A gate insulator is chosen at fixed capacitance, so a film with higher permittivity may be thicker. For direct hole tunnelling, what then matters is the exponent $S$ in the leakage factor $e^{-S}$: one unit of $S$ is worth a factor of 2.7. Here it is modelled for silicon oxynitride equivalent to 1.5 nm of silica, with rough barriers, gaps and masses.

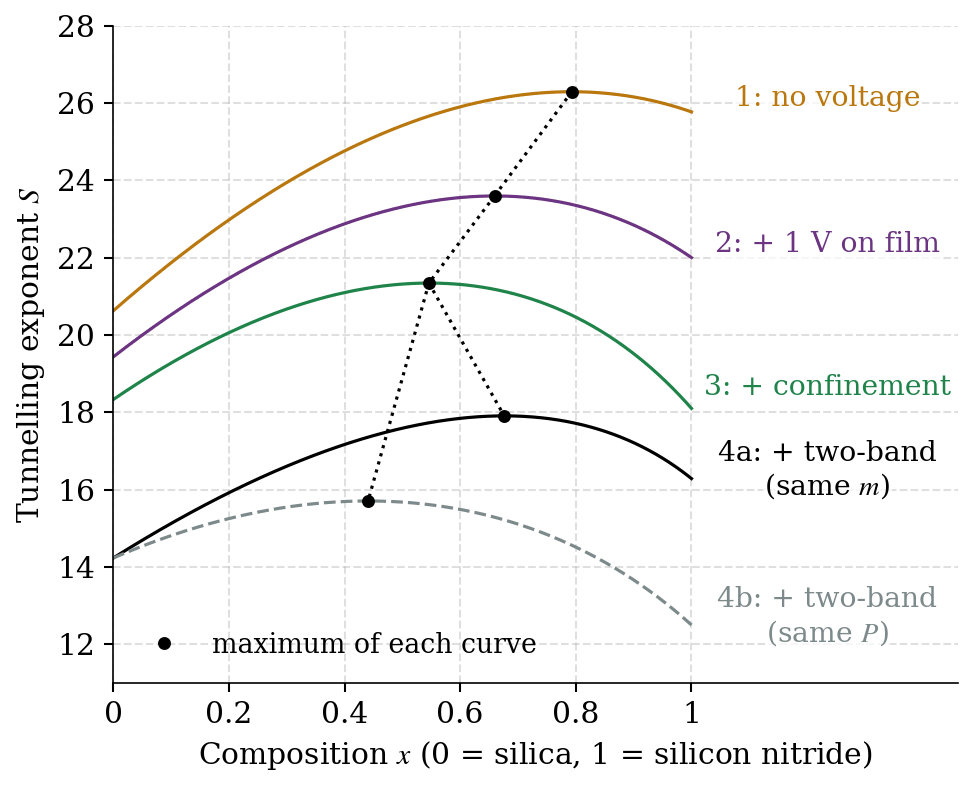

Curve 1 holds the basic trade: nitrogen thickens the film but lowers the hole barrier. Curve 2 adds the gate voltage, which takes more from $S$ at the nitride end, where the barrier is already low. Curve 3 adds the hole's confinement energy in the silicon (an upper estimate), and with it nitride's lead over silica is gone.

Two-band dispersion weakens the decay deep in the gap, and here the path of the maxima forks. Keeping the band-edge mass $m$ the same for all compositions sends the optimum one way; keeping the interband coupling $P$ the same sends it the other.

The design choice is less divided than the fork. Take a composition midway between the two lowest dots: on either curve it lies within about 0.2 of the top, a leakage penalty of roughly 20%. Pure nitride would cost a factor of about 5 on the black curve and 25 on the grey.